# Why a first-order orbital leaves no third-order energy error

Take one orbital with a real coefficient $c$ and energy $G=h_0c^2$, where $h_0>0$ is constant. A perturbation $\lambda$ changes only its normalization, $s c^2=1$ with $s=1+\lambda$. The exact energy of this algebraic model is therefore $E=h_0/s$. Suppose we know the coefficient only to first order, $c_t=1-\lambda/2$, and insert it into the Lagrangian

$$L=h_0c_t^2-\Lambda_t\,(s c_t^2-1),$$

with some approximate multiplier $\Lambda_t$. The exact multiplier is $\Lambda=h_0/s$.

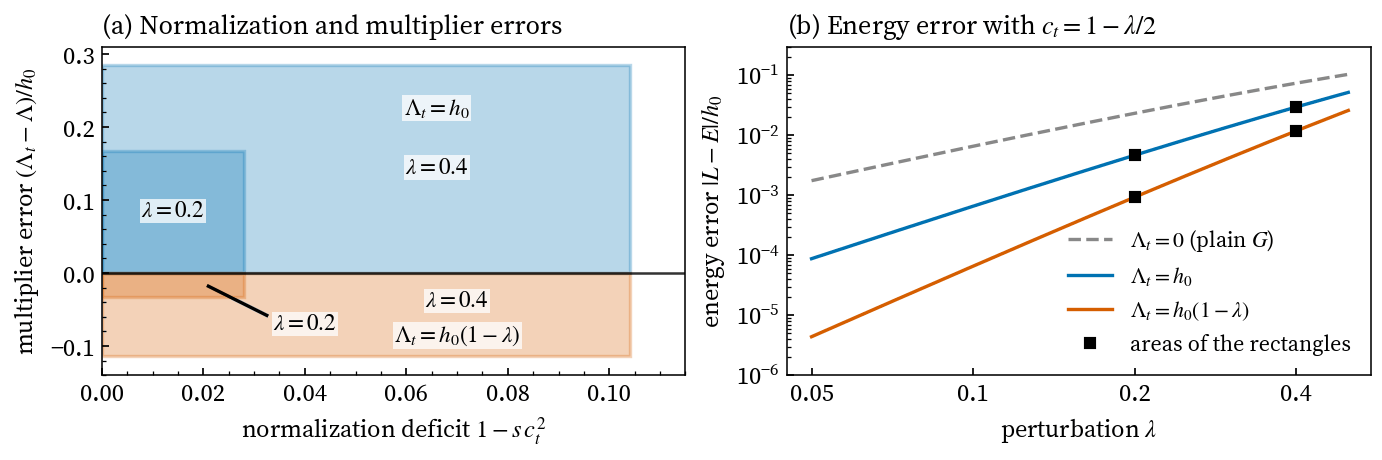

**The error is an area.** With the exact multiplier, the two terms in $c_t^2$ cancel, and $L=h_0/s$ for any coefficient at all. An error in $c_t$ alone then costs nothing. What remains comes from the error in the multiplier, and it acts only to the extent that the normalization is violated:

$$L-E=(\Lambda_t-\Lambda)(1-s c_t^2).$$

This is the signed area of a rectangle in panel (a), in units of $h_0$. For the large pale blue one, a width of about 0.10 and a height of about 0.29 give 0.03, which is where the upper right black square sits in panel (b). Rectangles above the zero line mean that $L$ is too high, those below that it is too low. Stationarity makes the error small but does not make $L$ an upper bound.

**The width starts at second order.** Blue and orange rectangles at the same $\lambda$ share their right edge, because they use the same $c_t$. Expanding gives

$$1-s c_t^2=\tfrac34\lambda^2-\tfrac14\lambda^3.$$

The linear term is absent because $c_t$ satisfies the constraint to first order. Compare the right edges of the dark and pale rectangles: doubling $\lambda$ stretches the width by a little less than four, and the shortfall is the work of the cubic term.

**The height depends on what we know about the multiplier.** The exact multiplier is a geometric series, $\Lambda/h_0=1-\lambda+\lambda^2-\cdots$. Cutting it off after zero, one or two terms leaves the remainders

$$\frac{\Lambda_t-\Lambda}{h_0}=-\frac{1}{1+\lambda},\qquad \frac{\lambda}{1+\lambda},\qquad -\frac{\lambda^2}{1+\lambda}.$$

The last two are the blue and orange heights. Their alternating signs put the rectangles on opposite sides of the line. The first belongs to plain $G$, without any constraint term; its rectangle would reach far below the bottom of panel (a).

**Multiplying the sides gives the curves.** The width contributes $\lambda^2$, and the three heights contribute $\lambda^0$, $\lambda^1$ and $\lambda^2$. The leading errors are thus of second, third and fourth order for the grey, blue and orange curves. The third-order error vanishes on the orange curve because two separate first-order approximations meet in a product: each factor has lost its constant and linear terms, so nothing below $\lambda^4$ can be formed.

The remainders also fix the spacing of the curves. Each is $-\lambda$ times the one before, exactly and not just for small $\lambda$. At any $\lambda$ in panel (b), the vertical gap from grey to blue must therefore equal the gap from blue to orange. Check this at the 0.1 tick, where the decade marks give the size of the gap directly. Moving right, the gaps narrow, since one more term of the multiplier series then buys less accuracy. By the same formulas all three errors would become equal in size at $\lambda=1$, beyond the plotted range.

**What survives for many orbitals.** The exact rectangle is a privilege of this model, in which energy and constraint are both proportional to $c^2$. In general, $L$ with the exact multipliers is not flat in the orbitals but only stationary, which adds an error quadratic in the orbital error. For first-order orbitals that addition also begins at $\lambda^4$. So the area law acquires a correction, while the third-order energy stays exact, provided that the orbitals and multipliers are both correct through first order and belong to the same smooth solution.